# The London formula for three and four coupled spins

## Problem 1. From antisymmetry to a spin Hamiltonian

$N$ electrons move in the field of fixed nuclei, one in each of $N$ real, normalised atomic orbitals $\varphi_1,\dots,\varphi_N$. The Hamiltonian $\hat H$ is spin-free and symmetric in the electrons, and its zero is the energy of the separated atoms. Drop the overlaps between orbitals from the norm, and keep in the energy just the identity and the interchanges of two electrons. Find the operator that acts on the spins, which are measured in units of $\hbar$.

**Solution.**

**Lecturer:** Put $\Phi=\varphi_1(1)\cdots\varphi_N(N)$ and take a spin function $\chi$. The antisymmetric state is

$$\Psi_\chi=\frac{1}{\sqrt{N!}}\sum_\sigma \operatorname{sgn}(\sigma)\,(\sigma\Phi)(\sigma\chi),$$

where $\sigma$ runs over the permutations of the electrons. Since $\hat H$ commutes with each $\sigma$, the double sum in a matrix element is $N!$ copies of a single sum:

$$\langle\Psi_{\chi'}|\hat H|\Psi_\chi\rangle=\sum_\sigma\operatorname{sgn}(\sigma)\,\langle\Phi|\hat H|\sigma\Phi\rangle\,\langle\chi'|\sigma\chi\rangle .$$

The same formula without $\hat H$ gives the scalar product, which our first premise reduces to $\langle\chi'|\chi\rangle$. The second premise leaves the Coulomb integral $Q=\langle\Phi|\hat H|\Phi\rangle$ and the exchange integrals $J_{ij}=\langle\Phi|\hat H|\sigma_{ij}\Phi\rangle$, with $\sigma_{ij}$ the interchange of electrons $i$ and $j$. An interchange is odd, so

$$H=Q-\sum_{i<j}J_{ij}P_{ij},\tag{1}$$

where $P_{ij}$ swaps the spins $i$ and $j$.

**Student:** You threw away the other permutations without showing that they are small.

**Lecturer:** Their omission is a premise, as is that of the overlaps. It defines the model, and what follows holds for the operator (1) with real $Q$ and $J_{ij}$.

**Student:** I see no angular momentum in it.

**Lecturer:** The triplet states of a pair are symmetric under the swap and have $(\mathbf s_i+\mathbf s_j)^2=2$. The singlet is antisymmetric and has $(\mathbf s_i+\mathbf s_j)^2=0$. Hence

$$P_{ij}=(\mathbf s_i+\mathbf s_j)^2-1=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j .\tag{2}$$

This is a scalar, so $H$ commutes with the total spin $\mathbf S$. Sum over the $N(N-1)/2$ pairs and use $\mathbf S^2=3N/4+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j$. On states of total spin $S$,

$$\sum_{i<j}P_{ij}=S(S+1)+\frac{N(N-4)}{4}.\tag{3}$$

**Student:** With the minus sign in (1), a positive $J$ favours parallel spins. How does that describe a bond?

**Lecturer:** For two electrons the singlet lies at $Q+J$ and the triplet at $Q-J$, so in this convention a singlet ground state has $J<0$. The definition leaves the sign open, because the orbitals may overlap and $\hat H$ includes the attraction to the nuclei.

## Problem 2. The doublets of three spins

Construct the doublets of three spins $\tfrac12$ and the matrices of $P_{12}$, $P_{13}$ and $P_{23}$ between them.

**Solution.**

**Lecturer:** Three product states have $S_z=\tfrac12$. Their symmetric sum belongs to the quartet $S=\tfrac32$, since lowering $|{\uparrow\uparrow\uparrow}\rangle$ produces it. The two states orthogonal to it have $S=\tfrac12$. Label them by the spin $n=0,1$ of the pair 12:

$$|0\rangle=\frac{|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt2},\qquad |1\rangle=\frac{2|{\uparrow\uparrow\downarrow}\rangle-|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt6}.$$

$P_{12}$ is diagonal in this basis. Swapping the first and third arrows gives

$$P_{13}|0\rangle=\frac{|{\uparrow\downarrow\uparrow}\rangle-|{\uparrow\uparrow\downarrow}\rangle}{\sqrt2}=\tfrac12|0\rangle-\tfrac{\sqrt3}{2}|1\rangle ,$$

and likewise $P_{13}|1\rangle=-\tfrac{\sqrt3}{2}|0\rangle-\tfrac12|1\rangle$. For $N=3$ and $S=\tfrac12$, rule (3) says $P_{12}+P_{13}+P_{23}=0$, which supplies the third matrix:

$$P_{12}=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\quad P_{13}=\frac12\begin{pmatrix}1&-\sqrt3\\-\sqrt3&-1\end{pmatrix},\quad P_{23}=\frac12\begin{pmatrix}1&\sqrt3\\\sqrt3&-1\end{pmatrix}.\tag{4}$$

**Student:** Three spins have eight states, and you have treated two.

**Lecturer:** Four form the quartet, on which each $P_{ij}$ equals 1. The remaining two are $S_-|0\rangle$ and $S_-|1\rangle$, with $S_-=S_x-iS_y$. They are normalised, and they give the same matrices (4) because $S_-$ commutes with each $P_{ij}$.

## Problem 3. The three-electron London formula

Find the energies for $a=J_{12}$, $b=J_{13}$, $c=J_{23}$.

**Solution.**

**Lecturer:** The quartet lies at $Q-a-b-c$. For the doublets, insert (4) into (1):

$$H=Q+\begin{pmatrix}X&Y\\Y&-X\end{pmatrix},\qquad X=a-\frac{b+c}{2},\quad Y=\frac{\sqrt3}{2}(b-c).\tag{5}$$

The matrix is traceless, and its square is the unit matrix times

$$X^2+Y^2=a^2+b^2+c^2-ab-bc-ca .$$

Call this quantity $\Delta^2$ and regroup it into squared differences. The result is the London formula:

$$\boxed{E_\pm=Q\pm\Delta,\qquad \Delta=\sqrt{\tfrac12\left[(a-b)^2+(b-c)^2+(c-a)^2\right]}}\tag{6}$$

It is symmetric in $a,b,c$, although the basis singled out the pair 12. For $b=c=0$ it returns the two-electron levels $Q\pm|a|$.

**Student:** If I make all three integrals more negative by the same amount, (6) does not move. Surely stronger exchange should lower the energy.

**Lecturer:** That change adds a multiple of $P_{12}+P_{13}+P_{23}$ to $H$, and this sum vanishes on the doublets. At fixed $Q$ their energies depend on the differences alone, and they coincide if and only if $a=b=c$.

**Student:** Why not pair electrons 1 and 2 into a singlet and stop there?

**Lecturer:** That state is $|0\rangle$, with mean energy $Q+X$. Since $\Delta\ge|X|$, the level $E_-$ lies at or below this value. For $b\ne c$ it lies strictly below, because $Y$ mixes in $|1\rangle$.

## Problem 4. The singlets of four spins

Show that (6) also gives the singlet energies of four electrons, and identify $a$, $b$ and $c$.

**Solution.**

**Student:** That cannot work. Four electrons have six exchange integrals, and (6) has room for three.

**Lecturer:** First count the states by coupling the fourth spin to the other three. The quartet yields $S=2$ and $S=1$, and each doublet yields $S=1$ and $S=0$. There are thus two singlets,

$$|\tilde n\rangle=\frac{|n\rangle|{\downarrow}\rangle-\big(S_-|n\rangle\big)|{\uparrow}\rangle}{\sqrt2},\qquad n=0,1,$$

where $S_-$ acts on the first three spins. The swaps $P_{12}$, $P_{13}$ and $P_{23}$ leave the fourth spin alone, so between these singlets they keep the matrices (4).

**Student:** That still leaves three swaps involving the fourth spin.

**Lecturer:** Write $\mathbf S_{12}=\mathbf s_1+\mathbf s_2$ and $\mathbf S_{34}=\mathbf s_3+\mathbf s_4$. These two vectors commute, so (2) gives

$$P_{12}-P_{34}=\mathbf S_{12}^2-\mathbf S_{34}^2=(\mathbf S_{12}-\mathbf S_{34})\cdot\mathbf S ,$$

with $\mathbf S$ now the total of all four spins. Every component of $\mathbf S$ annihilates a singlet. The same argument applies to the other two ways of dividing four spins into pairs, so on the singlets

$$P_{34}=P_{12},\qquad P_{24}=P_{13},\qquad P_{14}=P_{23}.$$

The Hamiltonian (1) therefore takes the form (5), and the two singlet energies are given by (6) with

$$\boxed{a=J_{12}+J_{34},\qquad b=J_{13}+J_{24},\qquad c=J_{14}+J_{23}}\tag{7}$$

Setting $J_{14}=J_{24}=J_{34}=0$ recovers the three-electron result.

**Student:** Then I should be able to use (7) for the triplets too.

**Lecturer:** The step $\mathbf S|\tilde n\rangle=0$ required $S=0$. The triplet state $(|{\uparrow\downarrow\uparrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow\uparrow}\rangle)/\sqrt2$ has $P_{12}=-1$ and $P_{34}=+1$, so the two swaps differ on it.

## Problem 5. How three pairs share the singlet character

For three spins, find the lower eigenstate and the probability that each pair is in its singlet.

**Solution.**

**Lecturer:** The matrix (5) is real and symmetric, so its eigenvectors can be taken in the form

$$|\theta\rangle=\cos\frac\theta2\,|0\rangle+\sin\frac\theta2\,|1\rangle .$$

The mean energy in this state is $Q+X\cos\theta+Y\sin\theta$. Its minimum over $\theta$ is $E_-$, reached for $\Delta\neq0$ at

$$(\cos\theta,\sin\theta)=-\frac{(X,Y)}{\Delta}.\tag{8}$$

Let $k$ label the pairs 12, 13, 23, and assign them the angles $\gamma_k=0,\ 2\pi/3,\ -2\pi/3$ in that order. The matrices (4) give $\langle\theta|P_k|\theta\rangle=-\cos(\theta-\gamma_k)$. The projector on the singlet of pair $k$ is $(1-P_k)/2$, so the probabilities are

$$w_k=\tfrac12\left[1+\cos(\theta-\gamma_k)\right],\qquad \sum_k w_k=\tfrac32 .\tag{9}$$

**Student:** Probabilities that add up to more than one?

**Lecturer:** The three projectors are not mutually orthogonal, so they do not describe exclusive outcomes of one measurement. At $\theta=0$ the weights are $1,\tfrac14,\tfrac14$, and at $\theta=\pi$ they are $0,\tfrac34,\tfrac34$. Whatever singlet weight one pair gains, the other two lose.

## Problem 6. The equilateral trimer

Three identical atoms carry one valence electron each. Assume that $Q$ is a sum of pair terms $q(r_k)$ and that $J_k=J(r_k)$, where $r_k$ is the length of side $k$ and the smooth functions $q$ and $J$ are those of the isolated dimer. Can an equilateral triangle be a minimum of $E_-$?

**Solution.**

**Lecturer:** The singlet and triplet curves of the dimer are $V_s=q+J$ and $V_t=q-J$, so

$$q=\tfrac12(V_s+V_t),\qquad J=\tfrac12(V_s-V_t).\tag{10}$$

Distort a triangle of side $r_0$ according to $r_k=r_0+\rho\cos(\alpha-\gamma_k)$, with amplitude $\rho\ge0$ and direction $\alpha$. The three cosines add to zero, so $Q$ has no term linear in $\rho$. With $J'=dJ/dr$ at $r_0$, equation (5) gives to first order

$$X=\tfrac32J'\rho\cos\alpha,\qquad Y=\tfrac32J'\rho\sin\alpha ,$$

and therefore

$$E_\pm=3q(r_0)\pm\tfrac32|J'|\,\rho+O(\rho^2).\tag{11}$$

**Student:** But the atoms are identical. Symmetry ought to make the symmetric shape the stable one.

**Lecturer:** Symmetry requires that relabelling the atoms turn one minimum into another, which allows several equivalent distorted minima. For $J'\ne0$ the two sheets (11) form a double cone, and the lower sheet falls linearly in every direction $\alpha$. The equilateral triangle is then not a minimum: this is the Jahn–Teller instability of the doublets.

## Problem 7. The lowest triangle

Take the model curves

$$V_s=D(x^2-2x),\qquad V_t=D(ux^2-2vx),\qquad x=e^{-\beta(r-r_e)},$$

with positive $D$, $\beta$ and $r_e$, with $0<v<u<1$, and with $\ln(u/v)<\beta r_e$. Find the minima of $E_-$ and the barrier between them.

**Solution.**

**Student:** Formula (6) now has exponentials of three lengths under a square root. I do not see how to minimise that by hand.

**Lecturer:** $E_-$ is itself a minimum over $\theta$, so we may minimise over the lengths first and over $\theta$ last. By (1), (9) and (10),

$$\langle\theta|H|\theta\rangle=\sum_k\left[w_kV_s(r_k)+(1-w_k)V_t(r_k)\right].$$

At fixed $\theta$ each side has its own term $D(Ax^2-2Bx)$, where

$$A=u+(1-u)w,\qquad B=v+(1-v)w .$$

That term has the minimum value $-DB^2/A$ at $x=B/A$, that is, at the length

$$r(w)=r_e+\frac1\beta\ln\frac AB .\tag{12}$$

**Student:** You varied the sides independently. They may fail to close into a triangle.

**Lecturer:** The ratio $A/B$ has derivative $(v-u)/B^2<0$ and falls from $u/v$ at $w=0$ to 1 at $w=1$. With $\ln(u/v)<\beta r_e$, every side thus satisfies $r_e\le r<2r_e$, and the triangle inequalities hold.

As a reference, take the equilateral shape. Its energy $3q$ corresponds to $w=\tfrac12$ on each side, so its lowest value is

$$E_{\rm eq}=-\frac{3D(1+v)^2}{2(1+u)} .$$

For general $\theta$, write $B=\lambda A-\mu$ with $\lambda=(1-v)/(1-u)$ and $\mu=(u-v)/(1-u)$. Then

$$\frac{B^2}{A}=\lambda^2A-2\lambda\mu+\frac{\mu^2}{A}.$$

By (9), $A_k=\bar A(1+\eta y_k)$, where $\bar A=(1+u)/2$, $\eta=(1-u)/(1+u)$ and $y_k=\cos(\theta-\gamma_k)$. The sum of the $A_k$ is $3\bar A$ for every $\theta$, so the energy minimised over the lengths is

$$\mathcal E(\theta)=E_{\rm eq}-\frac{D\mu^2}{\bar A}\left[\sum_k\frac1{1+\eta y_k}-3\right].$$

The $y_k$ are the roots of $4y^3-3y=\cos3\theta$. Their sum is zero, the sum of their products in pairs is $-\tfrac34$, and their product is $\tfrac14\cos3\theta$. Over a common denominator,

$$\sum_k\frac1{1+\eta y_k}=\frac{3(4-\eta^2)}{4-3\eta^2+\eta^3\cos3\theta},$$

which gives

$$\mathcal E(\theta)=E_{\rm eq}-K\,\frac{2-\eta\cos3\theta}{4-3\eta^2+\eta^3\cos3\theta},\qquad K=\frac{6D(u-v)^2}{(1+u)^3}.\tag{13}$$

Since $0<\eta<1$, the fraction is positive and decreases as $\cos3\theta$ grows. There are three equivalent minima, at $\theta=\pi$ and $\theta=\pm\pi/3$. Each is an isosceles triangle with a long base $r(0)$ and two shorter legs $r(\tfrac34)$. It lies below the best equilateral triangle by

$$E_{\rm JT}=E_{\rm eq}-\mathcal E(\pi)=\frac{K}{(1-\eta)(2+\eta)} .\tag{14}$$

The maxima of $\mathcal E$, at multiples of $2\pi/3$, have a short base $r(1)=r_e$ and two longer legs $r(\tfrac14)$.

**Student:** But $\theta$ labels a spin state. Why should a maximum in $\theta$ be a barrier for the nuclei?

**Lecturer:** Follow any continuous deformation from one minimum to another. If $\Delta$ stays nonzero, the angle (8) varies continuously and must cross a multiple of $2\pi/3$. If $\Delta$ vanishes somewhere, every state has the energy $E_-$ there, including $\theta=0$. In both cases $E_-$ reaches at least $\mathcal E(0)$.

On the route with sides $r(w_k(\theta))$, however, $E_-\le\mathcal E(\theta)\le\mathcal E(0)$. The short-base triangle is therefore the lowest pass between the minima, and the barrier is

$$E_{\rm b}=\mathcal E(0)-\mathcal E(\pi)=\frac{2\eta K}{(1-\eta^2)(4-\eta^2)} .\tag{15}$$

## Problem 8. Models of Li₃ and Na₃

Describe each alkali trimer by the curves of Problem 7 with the following assumed parameters.

| Model | $D$ (eV) | $r_e$ (Å) | $\beta$ (Å⁻¹) | $u$ | $v$ |
|---|---|---|---|---|---|
| Li₃ | 1.0 | 2.7 | 0.85 | 0.5 | 0.15 |
| Na₃ | 0.75 | 3.1 | 0.85 | 0.4 | 0.1 |

Find the shapes, the two doublet energies, the barrier, and the energy needed to remove one atom.

**Solution.**

**Lecturer:** Both sets satisfy $0<v<u<1$ and $\ln(u/v)<\beta r_e$. Take the pair 12 as the base, so that $b=c$ and $\Delta=|a-b|$. Equation (12) gives the lengths, (10) the integrals, and the London formula (6) the energies. Lengths are in Å and energies in eV.

| Model and shape | Base | Legs | $a$ | $b=c$ | $E_-$ | $E_+$ |
|---|---|---|---|---|---|---|
| Li₃, equilateral | 3.01 | 3.01 | -0.5047 | -0.5047 | -1.3225 | -1.3225 |
| Li₃, minimum | 4.12 | 2.82 | -0.2325 | -0.5625 | -1.4625 | -0.8025 |
| Li₃, pass | 2.70 | 3.34 | -0.6000 | -0.4089 | -1.4205 | -1.0383 |
| Na₃, equilateral | 3.38 | 3.38 | -0.3915 | -0.3915 | -0.9723 | -0.9723 |
| Na₃, minimum | 4.73 | 3.21 | -0.1547 | -0.4284 | -1.0787 | -0.5313 |
| Na₃, pass | 3.10 | 3.72 | -0.4500 | -0.3203 | -1.0381 | -0.7787 |

At the minima $a>b$, so $X>0$ and the lower doublet is $|1\rangle$, with the base pair in a triplet. At the passes $a<b$, and the lower doublet is $|0\rangle$. All the tabulated integrals are negative, so the quartet $Q-a-b-c$ lies above $Q$ and hence above $E_-$.

**Student:** Equations (14) and (15) were derived without taking the square root in (6). Do they agree with this table?

**Lecturer:** They give $E_{\rm JT}$ = 140 meV and $E_{\rm b}$ = 42 meV for the Li₃ model, and $E_{\rm JT}$ = 106 meV and $E_{\rm b}$ = 40.6 meV for the Na₃ model. These equal the heights of the equilateral shape and of the pass above the minimum in the $E_-$ column.

How do the two doublet energies change between the three tabulated shapes? The plot shows $E_\pm-E_{\rm eq}$ for both models along the isosceles triangles with base $r(w)$ and legs $r(\tfrac34-\tfrac w2)$, where $w$ now serves only to label the shape: the minimum is at $w=0$, the best equilateral triangle at $w=\tfrac12$ and the pass at $w=1$. The sheets meet at the tip of the cone (11), from which $E_-$ falls by $E_{\rm JT}$ to the minimum and by the smaller amount $E_{\rm JT}-E_{\rm b}$ to the pass, which is a barrier only for a route that leaves this family of isosceles shapes.

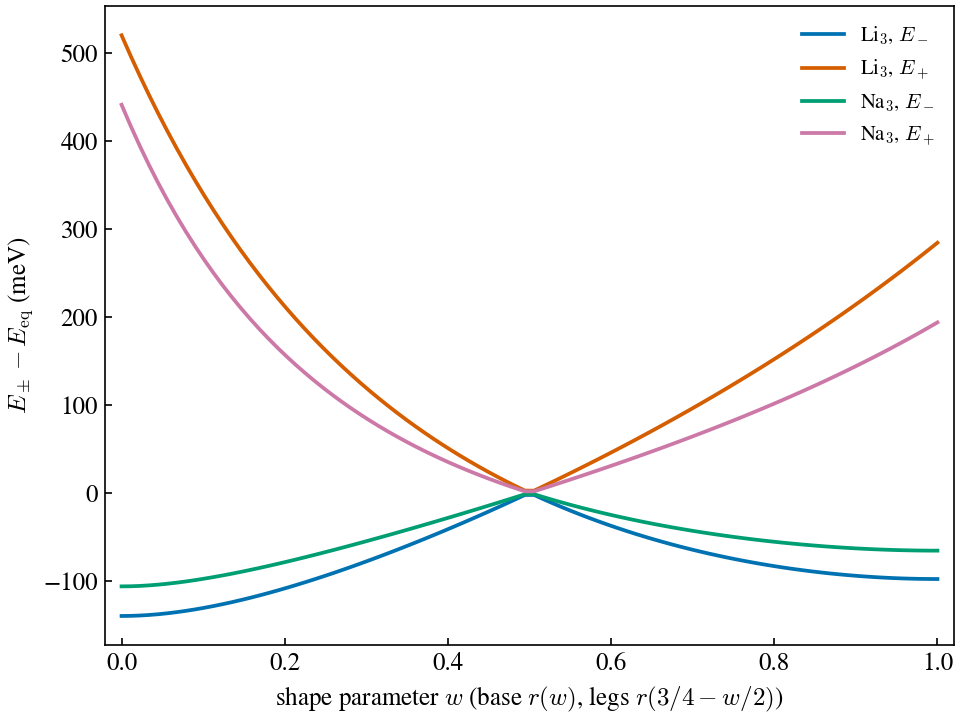

**Student:** With a triplet across the base, the trimer might still fall apart into a dimer and an atom.

**Lecturer:** With one atom far away and the other two at $r_e$, we have $b=c=0$ and $a<0$, so (6) gives $E_-=V_s(r_e)=-D$. Both minima lie below this limit. Removing an atom, with the nuclei at rest before and after, costs 0.46 eV in the Li₃ model and 0.33 eV in the Na₃ model.

**Student:** How much of this depends on the parameters you assumed?

**Lecturer:** The three equivalent isosceles minima with a long base follow for every parameter set allowed in Problem 7. The numbers belong to the two assumed sets. With them the minima are obtuse triangles, with an apex angle of 93.6° for the Li₃ model and 95.0° for the Na₃ model, and the London splitting $2\Delta$ between the doublets there is 0.66 eV and 0.55 eV respectively.